# Strain-compensating ratio of phosphorus and tin in germanium

## Question

A germanium layer contains phosphorus (dopant 1) and tin (dopant 2), both on substitutional sites. Each dopant alone changes the lattice parameter of the free layer by the fraction $b_iC_i$, with $b_1<0$ and $b_2>0$.

(a) Find the ratio $C_1/C_2$ at which the net lattice misfit to undoped germanium vanishes, starting from the lattice parameter.

(b) Derive the same ratio from the forces that the dopants exert on their neighbours.

(c) State what each route assumes.

(d) Apply the ratio to profiles produced by drive-in.

**Conventions.** The concentration $C_i$ counts substitutional atoms per unit volume of the undoped reference lattice. With $a$ the lattice parameter of the free layer and $a_0$ that of undoped germanium, the misfit is
$$f=\frac{a-a_0}{a_0}.$$
Tensile stress is positive. Axes 1, 2 and 3 lie along the cube axes, and axis 3 is the normal of the (001) layer.

**Data.** The model uses these values:

- assumed coefficient of phosphorus: $b_1$ = −2 × 10⁻²⁴ cm³
- assumed coefficient of tin: $b_2$ = 3 × 10⁻²⁴ cm³
- given phosphorus concentration: $C_1$ = 3 × 10¹⁹ cm⁻³
- elastic constants of germanium: $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (compiled values, Råsander 2015)

All results that contain $b_1$ or $b_2$ belong to this model.

## (a) First route: addition of lattice-parameter changes

**Step 1: from length to lattice parameter.** Take a free, uniformly doped block with $n$ unit cells along each edge. Substitution replaces atoms without adding or removing sites, so $n$ stays fixed. The edge length is $na$, and its fractional change equals the fractional change of $a$.

**Step 2: add the two contributions.** The premise of this route is that the fractional changes add:
$$a=a_0\,(1+b_1C_1+b_2C_2).$$
Subtracting $a_0$ and dividing by $a_0$ gives the misfit
$$f=b_1C_1+b_2C_2.$$

**Step 3: set the misfit to zero.** The condition $f=0$ reads $b_1C_1=-b_2C_2$. Since $b_1\neq0$ and $C_2>0$, division by $b_1C_2$ gives
$$\boxed{\frac{C_1}{C_2}=-\frac{b_2}{b_1}}$$
Concentrations are positive, so the ratio has to be positive. This requires $b_1$ and $b_2$ to have opposite signs, as the question states.

**Step 4: insert the numbers.** The ratio is $C_1/C_2$ = 1.50. The given phosphorus concentration therefore needs a tin concentration of 2.00 × 10¹⁹ cm⁻³. Phosphorus alone would produce the misfit $b_1C_1$ = −6.00 × 10⁻⁵, and this amount of tin contributes the opposite value.

**Check against an inverted ratio.** Suppose the ratio is written upside down, as $C_1/C_2=-b_1/b_2$. Insertion into the misfit gives
$$f=-\frac{b_1^2}{b_2}C_2+b_2C_2=\frac{b_2^2-b_1^2}{b_2}\,C_2,$$
which differs from zero whenever $|b_1|\neq|b_2|$. For the given $C_1$, the inverted ratio would call for 4.50 × 10¹⁹ cm⁻³ of tin and leave a misfit of 7.50 × 10⁻⁵. The dopant with the smaller $|b_i|$ must have the larger concentration.

**Effect of a deviation.** Let the actual ratio be $(1+\delta)$ times the compensating one. Then
$$f=b_1(1+\delta)\left(-\frac{b_2}{b_1}\right)C_2+b_2C_2=-\delta\,b_2C_2.$$
With $b_2>0$, an excess of phosphorus ($\delta>0$) makes the free lattice parameter smaller than $a_0$.

**Addition of volumes instead of lengths.** If the volume changes add, and each dopant has the same initial slope $b_i$, the lattice parameter obeys
$$\left(\frac{a}{a_0}\right)^3=1+3b_1C_1+3b_2C_2.$$
The right side equals 1 when $b_1C_1+b_2C_2=0$. The compensating ratio is the same for both addition rules.

## (b) Second route: forces of the dopants and elastic equilibrium

This route does not presuppose that lattice-parameter changes add. It starts from forces in a harmonic crystal and asks when a layer held at the lattice parameter of its substrate is free of stress.

**Step 1: force dipole of one dopant.** Dopant $i$ pushes each of its four nearest neighbours with a radial force $F_i$, positive when outward. The neighbours lie at the distance $d$ in the directions
$$\mathbf n_m=\frac{1}{\sqrt3}\,(1,1,1),\quad \frac{1}{\sqrt3}\,(1,-1,-1),\quad \frac{1}{\sqrt3}\,(-1,1,-1),\quad \frac{1}{\sqrt3}\,(-1,-1,1).$$
On the other sublattice all four directions are reversed, which leaves the products below unchanged. The vectors satisfy
$$\sum_m\mathbf n_m=0,\qquad \sum_m n_{mj}n_{mk}=\frac43\,\delta_{jk}.$$

Apply a homogeneous strain with normal components $\varepsilon_1,\varepsilon_2,\varepsilon_3$. Relative to the dopant, neighbour $m$ moves by $d\,\varepsilon_jn_{mj}$ along axis $j$. The work of the four forces is
$$\sum_m\sum_jF_i\,n_{mj}\,d\,\varepsilon_jn_{mj}=g_i(\varepsilon_1+\varepsilon_2+\varepsilon_3),\qquad g_i=\frac43F_id.$$
The quantity $g_i$ is the dipole strength of the dopant and has the unit of energy.

**Step 2: separate the local relaxation.** The atoms also undergo displacements $\mathbf u'$ beyond the homogeneous strain. Take these as periodic in a large repeat cell. In the harmonic energy, the term that couples $\mathbf u'$ to the strain is the sum of $-\mathbf f_s\cdot\mathbf u'_s$, where $\mathbf f_s$ is the force on atom $s$ in the homogeneously strained, undoped crystal.

Through each atom of the diamond lattice pass three twofold axes along the cube axes. A strain with normal components along these axes preserves them. A force vector that is unchanged by all three rotations is zero, so $\mathbf f_s=0$ and the coupling vanishes. The energy of the local relaxation is therefore independent of $\varepsilon_1,\varepsilon_2,\varepsilon_3$.

A homogeneous shear also has no source. Its direct coupling contains $\sum_mn_{mj}n_{mk}$ with $j\neq k$, which is zero. Its indirect coupling, through a relative shift of the two sublattices, needs a net force on a sublattice. That force is zero because $\sum_m\mathbf n_m=0$. The shear strains thus remain zero.

**Step 3: write the energy density.** With $G=g_1C_1+g_2C_2$, the energy per reference volume is
$$w=w_0+\frac{C_{11}}{2}(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2)+C_{12}(\varepsilon_1\varepsilon_2+\varepsilon_2\varepsilon_3+\varepsilon_3\varepsilon_1)-G(\varepsilon_1+\varepsilon_2+\varepsilon_3).$$
Here $w_0$ collects the terms independent of strain. The stresses are $\sigma_j=\partial w/\partial\varepsilon_j$, for example
$$\sigma_1=C_{11}\varepsilon_1+C_{12}(\varepsilon_2+\varepsilon_3)-G.$$

**Step 4: relate $g_i$ to $b_i$.** Consider a free crystal with dopant $i$ alone. All stresses vanish, and the three strains have the common value $e$, so that
$$(C_{11}+2C_{12})\,e=g_iC_i.$$
By the definition of the coefficient, $e=b_iC_i$. Hence
$$g_i=(C_{11}+2C_{12})\,b_i.$$
The numerical values are $g_1$ = −2.81 eV for phosphorus and $g_2$ = 4.21 eV for tin. In this model phosphorus pulls its neighbours inward and tin pushes them outward.

**Step 5: hold the layer on the substrate.** A coherent layer on a thick undoped substrate that is kept flat has $\varepsilon_1=\varepsilon_2=0$. Its upper surface is free, so $\sigma_3=0$:
$$C_{11}\varepsilon_3-G=0,\qquad \varepsilon_3=\frac{G}{C_{11}}.$$
The in-plane stress follows as
$$\sigma_1=\sigma_2=C_{12}\frac{G}{C_{11}}-G=-\frac{C_{11}-C_{12}}{C_{11}}\,G.$$

**Step 6: find the stress-free composition.** The elastic constants satisfy $C_{11}>C_{12}$, so the stress vanishes when $G=0$ and at no other value. Then $\varepsilon_3=0$ as well. The layer has the lattice parameter $a_0$ along all three axes and carries no stress. Its free lattice parameter is therefore $a_0$, and its misfit is zero.

Insertion of $g_i$ into $G=0$ gives
$$(C_{11}+2C_{12})(b_1C_1+b_2C_2)=0.$$
The first factor is positive and cancels. Division by $b_1C_2$ gives
$$\boxed{\frac{C_1}{C_2}=-\frac{b_2}{b_1}}$$
in agreement with part (a).

**Step 7: stress and energy away from compensation.** A free crystal with both dopants has the strain $f=G/(C_{11}+2C_{12})=b_1C_1+b_2C_2$. The addition rule used in part (a) is a result here. Substitution into the stress gives
$$\sigma_1=-Mf,\qquad M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}.$$
The compiled elastic constants give $M$ = 141 GPa. With phosphorus alone at the given concentration, the model layer has a tensile stress of 8.48 MPa. The compensating tin concentration removes it.

The energy leads to the same composition. The minimum of $w$ in the held layer is $w_0-G^2/(2C_{11})$, and in the free crystal it is $w_0-3G^2/[2(C_{11}+2C_{12})]$. Their difference is the misfit energy per volume,
$$\Delta w=\frac{C_{11}-C_{12}}{C_{11}(C_{11}+2C_{12})}\,G^2=Mf^2.$$
It is positive for $f\neq0$ and zero at the compensating ratio.

## (c) What each route assumes

**Common to both routes.**

- Both dopants are substitutional, and $C_i$ counts these atoms alone.
- The coefficients $b_i$ are known from layers with one dopant, for the same temperature and the same charge state as in the layer with both.
- The change caused by one dopant alone is proportional to its concentration.

**First route.**

- The free crystal is uniform and remains cubic on average.
- The changes of length, or alternatively of volume, add without a cross term.

No elastic constant and no model of the forces enters. The absence of a cross term is essential. With an additional term $kC_1C_2$ in the misfit, the condition becomes $C_1(b_1+kC_2)=-b_2C_2$, and the ratio
$$\frac{C_1}{C_2}=-\frac{b_2}{b_1+kC_2}$$
would depend on the tin concentration.

**Second route.**

- The host is harmonic, and the dopants leave its force constants unchanged.
- Each dopant acts through radial forces on its four nearest neighbours. These forces depend neither on strain nor on the other dopants.
- The local displacements are periodic in a large repeat cell, so surface contributions are left out.
- The elastic constants satisfy $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$.

Additivity of the lattice-parameter changes is not assumed. It follows because forces superpose in a harmonic crystal. The two routes share the coefficients $b_i$ as data, but one takes the addition of lengths as its premise and the other the addition of forces.

## (d) Consequence for drive-in profiles

**Local condition.** In a layer whose composition varies with the depth $z$, the misfit is $f(z)=b_1C_1(z)+b_2C_2(z)$. It vanishes at every depth if $C_1(z)=-(b_2/b_1)\,C_2(z)$ throughout. The two profiles must then be proportional to each other.

**Condition on the doses.** Let the substrate be held flat, so that $\varepsilon_1=\varepsilon_2=0$ at every depth. In a laterally uniform layer, equilibrium requires $d\sigma_3/dz=0$, and the free surface then sets $\sigma_3=0$ throughout. The stress is $\sigma_1(z)=-Mf(z)$. With the doses $Q_i=\int_0^\infty C_i\,dz$, the net lateral force per unit width is
$$\int_0^\infty\sigma_1\,dz=-M\,(b_1Q_1+b_2Q_2).$$
It vanishes at $Q_1/Q_2=-b_2/b_1$. This condition is weaker than the local one, as the following profiles show.

**Gaussian profiles.** Assume that each dose starts at the surface, that none of it is lost, and that each dopant diffuses with its own constant diffusivity $D_i$ for the time $t$. The profiles are
$$C_i(z)=\frac{2Q_i}{\sqrt\pi\,\Lambda_i}\,e^{-z^2/\Lambda_i^2},\qquad \Lambda_i=2\sqrt{D_it}.$$
If the doses compensate, $b_2Q_2=-b_1Q_1$, and the misfit becomes
$$f(z)=\frac{2b_1Q_1}{\sqrt\pi}\left(\frac{e^{-z^2/\Lambda_1^2}}{\Lambda_1}-\frac{e^{-z^2/\Lambda_2^2}}{\Lambda_2}\right).$$
For $\Lambda_1\neq\Lambda_2$ the bracket vanishes at one depth,
$$z_0=\Lambda_1\Lambda_2\sqrt{\frac{\ln(\Lambda_1/\Lambda_2)}{\Lambda_1^2-\Lambda_2^2}}.$$

**Numbers.** Take a given phosphorus dose of 3 × 10¹⁴ cm⁻² and assumed lengths $\Lambda_1$ = 100 nm and $\Lambda_2$ = 50 nm. The compensating tin dose is 2.00 × 10¹⁴ cm⁻². The misfit at the surface is 6.77 × 10⁻⁵, and it changes sign at $z_0$ = 48.1 nm.

Above this depth tin prevails and the held layer is under compression. Below it phosphorus prevails and the layer is under tension. The two parts carry opposite lateral forces of equal magnitude. Equal lengths $\Lambda_1=\Lambda_2$ make the bracket zero at every depth, and the dose condition then coincides with the local condition.

The plot below shows the two contributions $b_1C_1$ and $b_2C_2$ and their sum $f$ against depth, for compensating doses with $Q_1$ = 3 × 10¹⁴ cm⁻², $\Lambda_1$ = 100 nm and $\Lambda_2$ = 50 nm. The net misfit is positive near the surface, crosses zero at $z_0$ and has a long negative tail, where the phosphorus extends deeper than the tin. The areas enclosed by the net curve above and below zero are equal, although the misfit vanishes locally only at $z_0$.

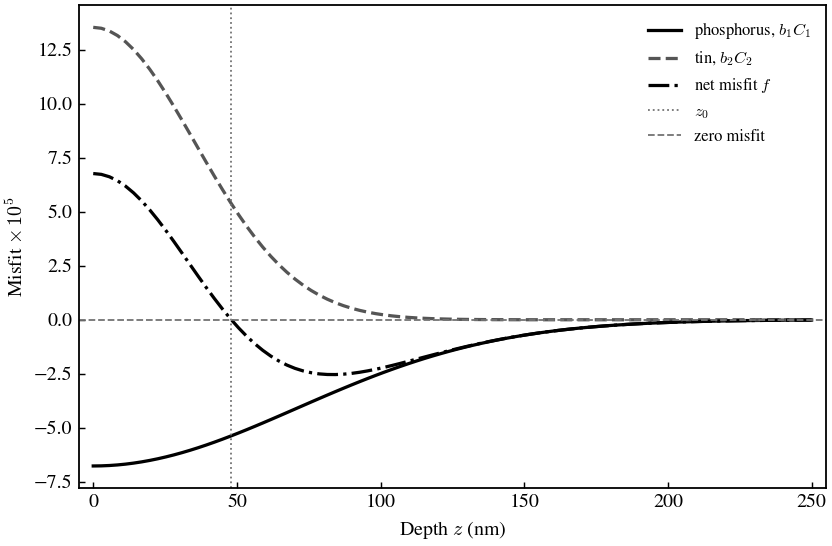

